Recombination probability from adsorption and direct pickup at a wall

An atom that reaches a chamber wall can stay on an empty site, or it can pick up an atom that already sits on a filled site and leave with it as a molecule. The problems below turn these two events into one loss probability for the gas balance, and then use it for F atoms on fluorinated alumina.

Premises and symbols

The wall has N adsorption sites per unit area, each of which holds at most one atom. The coverage θ is the filled fraction of the sites. Γ is the number of atoms that strike unit area per unit time. Each strike meets one site, which is filled with probability θ.

• On an empty site the atom sticks with probability s. Otherwise it returns to the gas as an atom.
• On a filled site the atom recombines with the adsorbed one with probability p. The molecule leaves at once and the site is empty again. Otherwise the striking atom returns to the gas as an atom.

Both s and p lie above 0 and at most at 1, and neither depends on θ or Γ. Adsorbed atoms neither desorb by themselves nor move between sites; Problem 6 lifts the first of these two restrictions. Molecules that strike the wall leave it unchanged.

The loss probability is the number of gas atoms lost per strike. An atom counts as lost when it sticks or when it leaves in a molecule, and each atom is counted once. The symbol g(θ) denotes the loss probability at coverage θ, and γ denotes its steady value.

Problem 1. The steady coverage

Write the rate equation for θ and find its steady solution.

Solution

Per unit area and time, Γ(1 − θ) atoms strike empty sites, and a fraction s of them fill a site. In the same time Γθ atoms strike filled sites, and a fraction p of them empty a site. Hence

N dθ/dt = Γ [s(1 − θ) − pθ].

In the steady state the bracket vanishes, so s = (s + p)θ and

θ∞ = s/(s + p).

The flux multiplies both the filling and the emptying term. It therefore cancels from the steady coverage.

Problem 2. The atoms lost per strike

Find g(θ), its steady value γ, and the number of molecules formed per strike.

Solution

A strike removes an atom from the gas in two ways: by sticking, with probability s(1 − θ), and by pickup, with probability pθ. In a pickup the striking atom is the one newly lost, because its partner was counted when it stuck. Thus

g(θ) = s(1 − θ) + pθ.

With θ∞ = s/(s + p) and 1 − θ∞ = p/(s + p), each of the two terms equals sp/(s + p). Their sum is

γ = 2sp/(s + p).

Molecules form in pickups, so their number per strike is pθ∞ = sp/(s + p) = γ/2. Two atoms are lost for each molecule formed, as conservation of atoms demands when the coverage is steady.

The factor 2 belongs to the loss of atoms. A balance that uses sp/(s + p) for the atoms would count the pickups and omit the equally frequent sticking events.

Problem 3. The same result from the history of one site

Derive γ by following a single site through many strikes, and use the result to bound γ by the smaller of s and p.

Solution

Start with the site empty. The chance that strike number j is the one that fills it is s(1 − s)^(j−1), since the first j − 1 strikes must fail. The mean number of strikes up to and including the successful one is

Σ j s(1 − s)^(j−1) = 1/s, with j from 1 to ∞.

The filled site then waits, by the same argument, for a mean of 1/p strikes until a pickup empties it. One full cycle takes 1/s + 1/p strikes on average and removes two atoms from the gas. The renewal-reward theorem, which applies because the cycles are independent and have a finite mean length, gives the long-run loss per strike as the ratio of these means:

γ = 2/(1/s + 1/p) = 2sp/(s + p).

This is the harmonic mean of s and p. The two steps act in series, and the mean waits for them add.

Let m be the smaller of s and p, and M the larger. Then

γ/m = 2/(1 + m/M).

Since m/M lies above 0 and at most at 1,

1 ≤ γ/m < 2.

The less probable step thus fixes γ to within a factor of 2. Raising the more probable step alone cannot carry γ to twice m or beyond.

The bounds m ≤ γ < 2m are plotted together with γ against the pickup probability p, for an assumed sticking probability s = 0.05. The loss probability touches the lower bound at p = s and approaches the upper one on either side, where one step is much less probable than the other. It rises with p at first and then levels off, as sticking becomes the less probable step.

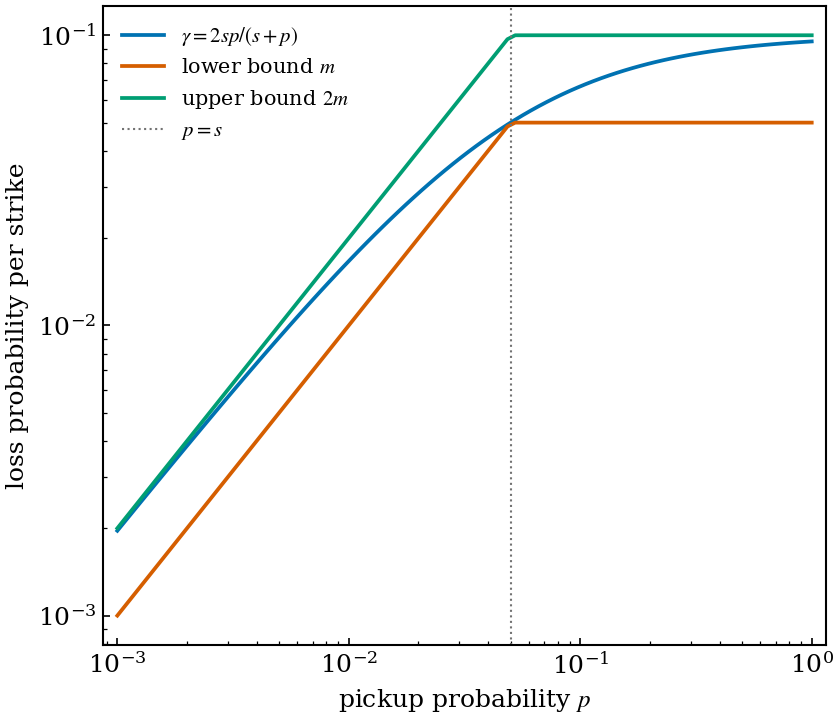

Problem 4. The approach to the steady state

A wall starts with coverage θ₀ and receives a flux that may vary in time. Find θ, and state what happens under a pulsed flux.

Solution

Let D be the dose, that is, the integral of Γ over time. Since dD = Γ dt, the rate equation of Problem 1 becomes

N dθ/dD = s − (s + p)θ.

The flux has disappeared from the equation. Its solution is

θ = θ∞ + (θ₀ − θ∞) exp[−(s + p)D/N].

The deviation from θ∞ falls by a factor e for each added dose

D₁ = N/(s + p).

At constant flux this dose takes the time

τ = N/[Γ(s + p)].

A higher flux shortens the approach but leads to the same coverage. Under a pulsed flux the coverage moves during the pulses and stands still between them, because no other process changes it. Once the total dose is many times D₁, the coverage stays near θ∞ through pulses and pauses alike.

For an initially empty wall the loss probability starts at g(0) = s and ends at γ. The ratio of the two is

g(0)/γ = (s + p)/(2p).

If s > p, the loss probability falls as the wall fills. If s < p, it rises. If s = p, it stays constant.

Problem 5. Sensitivity, and the way back from γ to p

Find how small relative changes of s and p act on γ. Then express p through the loss probabilities of the empty wall and of the steady wall.

Solution

Take the logarithm, ln γ = ln 2 + ln s + ln p − ln(s + p), and differentiate:

∂ln γ/∂ln s = 1 − s/(s + p) = 1 − θ∞,
∂ln γ/∂ln p = 1 − p/(s + p) = θ∞.

The steady coverage is therefore also the weight of p in γ, and the empty fraction is the weight of s. On a wall that is mostly filled, γ responds mainly to the pickup probability. On a wall that is mostly empty, it responds mainly to sticking.

For the way back, the empty wall gives s = g(0) directly. Solving γ(s + p) = 2sp for p gives

p = γs/(2s − γ).

The denominator is positive because Problem 3 gives γ < 2s. For small relative errors the two sensitivities yield

δp/p = [δγ/γ − (1 − θ∞) δs/s]/θ∞.

The factor 1/θ∞ shows that p is poorly determined when the steady coverage is low.

Problem 6. What desorption would change

Let each adsorbed atom also return to the gas as an atom at the rate k per unit time. Find the net loss probability and its dependence on flux.

Solution

Desorption adds −Nkθ to the right side of the rate equation. Divide this term by Γ and define ν = Nk/Γ, the number of desorption events per strike on a fully covered wall. The steady state now requires

s(1 − θ) = (p + ν)θ, so θ = s/(s + p + ν).

The gas loses s(1 − θ) + pθ atoms per strike and regains νθ. With the steady condition the net loss is

γ_net = s(1 − θ) + pθ − νθ = 2pθ = 2sp/(s + p + ν).

Because ν contains 1/Γ, the net loss probability now rises with flux. For ν much larger than s + p it approaches 2spΓ/(Nk), which is proportional to Γ. For ν much smaller than s + p it returns to γ.

The flux independence of γ thus rests on the premise that filling and emptying are both driven by strikes. Desorption has its own clock and brings the flux back.

If γ_net is to stay within a relative deviation ε of γ, then (s + p)/(s + p + ν) ≥ 1 − ε. With the time τ of Problem 4 this condition reads

k ≤ ε/[(1 − ε)τ].

Problem 7. From loss probability to atom density

A chamber of volume V and wall area A holds a uniform density n of atoms. They are produced at the rate G per unit volume and pumped out with the residence time t_r. The wall is in its steady state, and the atoms strike it with the flux of a Maxwellian gas at temperature T. There are no other sources or losses. Find n.

Solution

The Maxwellian flux is Γ = nv/4, where v = √(8k_B T/(πm)) is the mean speed and m here is the mass of the atom. The wall removes γΓA atoms per unit time from a gas that holds nV atoms. The wall loss frequency is therefore

K = (γv/4)(A/V).

The steady balance G = n(K + 1/t_r) gives

n = G/(K + 1/t_r).

Since γ does not depend on flux, K does not depend on n. The balance is linear, and the density is proportional to the production rate. The wall returns molecules at the rate Kn/2 per unit volume.

Problem 8. F atoms on fluorinated alumina

A cylindrical chamber has an inner radius of 20 cm and a height of 15 cm. All its inner surfaces are treated as one model wall of fluorinated alumina. Fluorine bound in the fluorinated layer is assumed to stay there and is not counted in θ; the adsorption sites hold additional F atoms. The model uses these assumed parameters:

• site density N = 10¹⁵ cm⁻²
• sticking probability s = 0.05
• pickup probability p = 0.01

The operating conditions are a gas temperature of 500 K, an F production rate G = 4 × 10¹⁵ cm⁻³ s⁻¹ and a residence time of 100 ms. The mass of an F atom is 18.998 amu. The premises of Problem 7 hold.

(a) Find the coverage and the loss probability.
(b) Find the F density and the share of atoms lost at the wall.
(c) Find the dose and the time for the approach to the steady coverage.
(d) Compare a doubling of s with a doubling of p.
(e) Find the desorption rate that would lower the loss probability by 5 % at the same flux.

Solution

(a) The steady coverage is

θ∞ = s/(s + p) = 0.833,

and the loss probability is

γ = 2sp/(s + p) = 0.0167.

It lies between p and 2p, as Problem 3 requires for p < s. The wall forms 0.00833 F₂ molecules per strike. An empty wall would start with the loss probability s, which is 3 times the steady value.

(b) For a cylinder of radius r and height h, the ratio of volume to area is

V/A = rh/[2(r + h)] = 4.29 cm.

The mean speed is v = 746 m/s, and the wall loss frequency is

K = (γv/4)(A/V) = 72.6 s⁻¹.

Pumping removes atoms at the frequency 1/t_r = 10 s⁻¹. The density follows as

n = G/(K + 1/t_r) = 4.84 × 10¹³ cm⁻³.

The wall takes the share K/(K + 1/t_r) = 87.9 % of the atoms, and the pump takes the rest. The wall sends back F₂ at the rate Kn/2 = 1.76 × 10¹⁵ cm⁻³ s⁻¹.

(c) The characteristic dose is

D₁ = N/(s + p) = 1.67 × 10¹⁶ cm⁻².

At the steady density the wall receives Γ = nv/4 = 9.04 × 10¹⁷ cm⁻² s⁻¹. With the flux held at this value, the deviation from θ∞ falls by a factor e in

τ = D₁/Γ = 18.4 ms.

Doubling G doubles n and Γ and halves τ. It leaves θ∞ and γ as they are.

(d) By Problem 5 the weight of p in γ is θ∞ = 0.833, and the weight of s is 0.167. The full formula gives for the two doublings:

• s doubled: γ = 0.0182, n = 4.49 × 10¹³ cm⁻³
• p doubled: γ = 0.0286, n = 2.98 × 10¹³ cm⁻³

Doubling p lowers the F density more than doubling s does.

(e) Setting the equality in the last condition of Problem 6 gives

k = ε/[(1 − ε)τ] = 2.85 s⁻¹.

With a smaller desorption rate at this flux, the relative deviation from 2sp/(s + p) is below 5 %. At a lower flux τ is longer, and the permitted desorption rate falls in proportion to Γ.

These numbers belong to the model wall, since they rest on the assumed s, p and N. The relation γ = 2sp/(s + p) rests on the premises about strikes and sites, and it does not contain N or Γ.